Dear colleague,

For sequential tunnelling through two equal barriers, with a centre that has neither spin relaxation nor resistance, a stack like your Co/AlOx/Al/AlOx/Co has the magnetoresistance $P^2/(1-P^2)$, half the Julliere ratio of a single barrier. Here I derive this and work out how relaxation, unequal barriers and island thickness change it.

## Premises

The electrodes are collinear ferromagnetic reservoirs without resistance or spin accumulation. Tunnelling conserves spin and is sequential, so the two barriers do not interfere. Barrier $i=L,R$ has the conductance $\tfrac12G_i(1+\sigma p_i)$ for spin $\sigma=\pm1$. We set $p_L=P$, with $p_R=P$ in the parallel state and $p_R=-P$ in the antiparallel state. I take $0<P<1$ and write

$$q=1-P^2,\qquad M=\frac{R_{AP}-R_P}{R_P}.$$

The island is a normal metal with a continuous spectrum, and its charging energy is set to zero. It has area $A$, thickness $d$, resistivity $\rho$ and a density of states $\nu$ per energy and volume, counting both spins. A spin excess decays at the rate $1/\tau$. All parameters are independent of energy, bias and temperature.

Let $v_\sigma=v+\sigma s$ be the island's electrochemical potential for spin $\sigma$, divided by the electron charge $-e$. The spin excess per volume, multiplied by that charge, is then $e^2\nu s$. A tunnel current is proportional to the energy integral of a difference of occupations, which equals the difference of the electrochemical potentials at any temperature. The equations are therefore linear, and bias and temperature drop out of $M$.

## Dimensional analysis

A laterally uniform stack has six dimensional parameters: $G_L/A$, $G_R/A$, $d$, $\rho$, $\tau$ and $e^2\nu$. They are built from resistance, length and time, so three dimensionless groups accompany $P$. With the mean conductance $G=(G_L+G_R)/2$ and the resistance-area product $r=A/G$, we choose

$$a=\frac{G_L-G_R}{G_L+G_R},\qquad x=\frac{\tau_d}{\tau},\qquad k=\frac{\rho d}{2r},\qquad\text{where}\quad\tau_d=\frac{e^2\nu d\,r}{2}.$$

The dwell time $\tau_d$ is the capacitance $e^2\nu Ad$ divided by the escape conductance $2G$. The area appears in none of the groups: narrowing the pillar at fixed $r$ and $d$ leaves $M$ unchanged.

## The uniform island

For $k=0$ the potentials are uniform. Let $u_L$ and $u_R$ be the voltage drops across the barriers, measured to the mean potential $v$. The sum and the difference of the two spin channels give the charge current $I$ and the spin currents $J_i$, all counted from left to right:

$$I=G_L(u_L-p_Ls)=G_R(u_R+p_Rs),$$

$$J_L=G_L(p_Lu_L-s),\qquad J_R=G_R(p_Ru_R+s).$$

Eliminating the drops, whose sum is the bias $V$, gives

$$J_L=p_LI-qG_Ls,\qquad J_R=p_RI+qG_Rs,\tag{1}$$

$$V=I\left(\frac1{G_L}+\frac1{G_R}\right)+(p_L-p_R)s.\tag{2}$$

In the steady state the net spin inflow equals the loss by relaxation, $J_L-J_R=e^2\nu Ad\,s/\tau=2Gxs$. With (1),

$$s=\frac{(p_L-p_R)I}{2G(q+x)}.$$

The parallel state has $s=0$. In the antiparallel state spin accumulates and adds the voltage $2Ps$ in (2). Hence

$$R_P=\frac{2}{G(1-a^2)},\qquad R_{AP}-R_P=\frac{2P^2}{G(q+x)},$$

$$M=\frac{(1-a^2)P^2}{1-P^2+x}.\tag{3}$$

At fixed $P$ this is largest for $a=x=0$, where

$$\boxed{M_0=\frac{P^2}{1-P^2}}$$

In Julliere's model of a single barrier, each channel conducts in proportion to the product of the two electrodes' weights $1\pm P$. The parallel and antiparallel conductances are then as $1+P^2$ to $1-P^2$, and the ratio is $2P^2/(1-P^2)=2M_0$. For the double barrier they are as $1$ to $1-P^2$. The parallel state gains nothing from the polarisation, which accounts for the factor of two.

## Limits of the uniform island

**Relaxation.** Expanding (3) gives

$$M\simeq(1-a^2)\frac{P^2}{q}\left(1-\frac xq\right)\quad(x\ll q),$$

$$M\simeq(1-a^2)\frac{P^2}{x}\left(1-\frac qx\right)\quad(x\gg q).$$

The signal is halved at $x=q$. By (1), spin escapes at zero charge current through the conductance $2Gq$, so this is where the escape time $\tau_d/q$ equals $\tau$. The corresponding barrier has

$$r_c=\frac{2q\tau}{e^2\nu d}.\tag{4}$$

For $r\gg r_c$ the ratio $M$ falls as $1/r$, while the resistance change saturates at a value independent of both barrier conductances:

$$(R_{AP}-R_P)A\to\frac{4P^2\tau}{e^2\nu d}.\tag{5}$$

**Polarisation.** For small $P$,

$$M\simeq(1-a^2)\frac{P^2}{1+x}\left(1+\frac{P^2}{1+x}\right).$$

The full result (3) reaches twice its quadratic term at $P^2=(1+x)/2$, a crossover that lies in the allowed range if $x<1$. At the other end, for $q\ll\min(1,x)$,

$$M\simeq\frac{1-a^2}{x}\left[1-q\left(1+\frac1x\right)\right].$$

Relaxation thus cuts off the divergence of $M_0$ at $P\to1$.

**Asymmetry.** With $\kappa=G_L/G_R$ varied at fixed $G$, the asymmetry enters through the factor $1-a^2=4\kappa/(1+\kappa)^2$. Near equal barriers this is $1-\tfrac14(\ln\kappa)^2$, so a mismatch has no first-order effect. For $\kappa\gg1$ it is $(4/\kappa)(1-2/\kappa)$. It equals one half at $\kappa=3+2\sqrt2$, or 5.83, and at the reciprocal value.

## Finite island resistance

Now take equal barriers and diffusive transport, with a mean free path short compared with $d$. Each spin has the conductivity $1/(2\rho)$, so the spin current density along the stack axis $z$ is $-s'/\rho$. Its divergence is $-e^2\nu s/\tau$, which gives

$$s''=\frac{s}{\lambda^2},\qquad\lambda^2=\frac{\tau}{e^2\nu\rho}.$$

Define $y=d/(2\lambda)=\sqrt{xk}$ and $b=r/(\rho\lambda)=\sqrt{x/k}$. With $z=0$ at the centre, symmetry requires $s\propto\cosh(z/\lambda)$ in the antiparallel state and $s\propto\sinh(z/\lambda)$ in the parallel state. Matching the spin current to (1) at the left face gives the value there,

$$s_L=\frac{PI}{G(q+bt)},$$

with $t=\tanh y$ (antiparallel) or $t=\coth y$ (parallel). In both states $V=2I(1+k)/G+2Ps_L$. Therefore

$$M=\frac{P^2\left[\dfrac1{q+b\tanh y}-\dfrac1{q+b\coth y}\right]}{1+k+\dfrac{P^2}{q+b\coth y}}.\tag{6}$$

**Thin island.** For $k\ll1$ and $xk\ll1$ we have $b\tanh y\simeq x(1-xk/3)$ and $b\coth y\simeq1/k$. Using $q+P^2=1$,

$$M\simeq\frac{P^2}{q+x}\left[1-k\left(2+x-\frac{x^2}{3(q+x)}\right)\right].\tag{7}$$

**Resistive island without relaxation.** At $x=0$, (6) becomes

$$M=\frac{P^2}{q\,(1+2k+qk^2)}.$$

It is halved at $k=1/(1+\sqrt{1+q})$, and for $qk\gg1$ it falls as $[P^2/(qk)^2]\,[1-2/(qk)]$.

**Thick island.** For $y\gg1$, $\tanh y$ and $\coth y$ approach $1\mp2e^{-d/\lambda}$, so

$$M\simeq\frac{4P^2b\,e^{-d/\lambda}}{(q+b)\left[(1+k)(q+b)+P^2\right]}.$$

**Crossovers in thickness.** Changing $d$ leaves $b$ fixed. For $b\gg1$ the plateau $M_0$ ends at $x=q$, that is at $d_c=2q\lambda/b$. For $d\gg d_c$ and $k\ll1$, (6) reduces to

$$M\simeq\frac{2P^2}{b\sinh(d/\lambda)}.$$

This falls as $1/d$ for $d\ll\lambda$ and exponentially for $d\gg\lambda$. It drops to half the $1/d$ law at $d/\lambda$ = 2.18.

## Numbers for a model of your stack

I assume equal barriers with $P$ = 0.4, and an island with $d$ = 20 nm, $\nu$ = 20 eV⁻¹ nm⁻³, $\tau$ = 100 ps and $\rho$ = 2 × 10⁻⁷ Ω m. The four values of $r$ in the table are assumed too, so the results are those of the model.

The ideal ratio is $M_0$ = 19.0 %, against a Julliere ratio of 38.1 %. The spin diffusion length is $\lambda$ = 395 nm, and (4) gives $r_c$ = 2.62 Ω µm².

| $r$ (Ω µm²) | $\tau_d$ (ps) | $x$ | $M$ from (3) (%) | Relative reduction in (6) (%) |
|---|---|---|---|---|
| 1 | 32.0 | 0.320 | 13.8 | 0.46 |
| 10 | 320 | 3.20 | 3.96 | 0.087 |
| 100 | 3200 | 32.0 | 0.487 | 0.047 |
| 1000 | 3.20 × 10⁴ | 320 | 0.0498 | 0.043 |

The island's resistance changes $M$ by less than one part in a hundred in every row. In the last row the resistance change is within one per cent of its limit (5), which is 0.999 Ω µm². For the barrier of the second row $b$ = 127, and the two thickness crossovers lie at 5.24 nm and 860 nm.

The thickness $d$ is varied in the figure, which shows $M$ for this barrier, $r$ = 10 Ω µm², with $P$ = 0.4 and $\lambda$ = 395 nm held fixed. The full result (6) leaves the plateau $M_0$ around $d_c$, falls as $1/d$, and turns to an exponential decay around the second crossover. The uniform result (3) follows it as long as $d\ll\lambda$, and the form $2P^2/[b\sinh(d/\lambda)]$ does so for $d\gg d_c$.

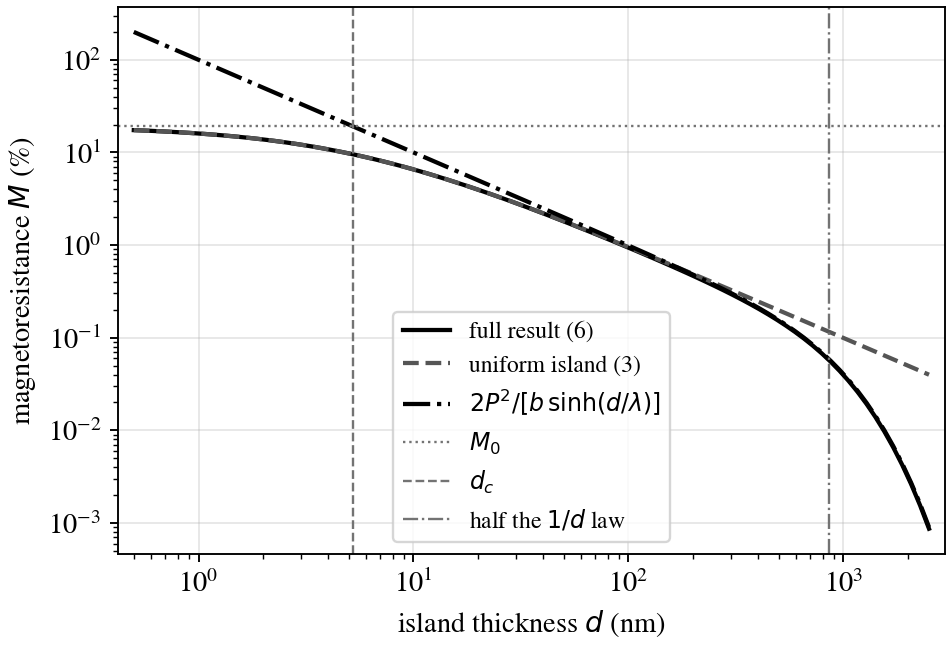

For equal barriers and a uniform island, (3) can be written

$$\frac1M=\frac{1-P^2}{P^2}+\frac{e^2\nu d}{2P^2\tau}\,r.$$

If you vary $r$ at fixed $P$, $\nu$, $\tau$ and $d$, then $1/M$ follows a straight line. Its intercept is $1/M_0$ and gives $P$; its slope, with the known thickness, then gives $\tau/\nu$.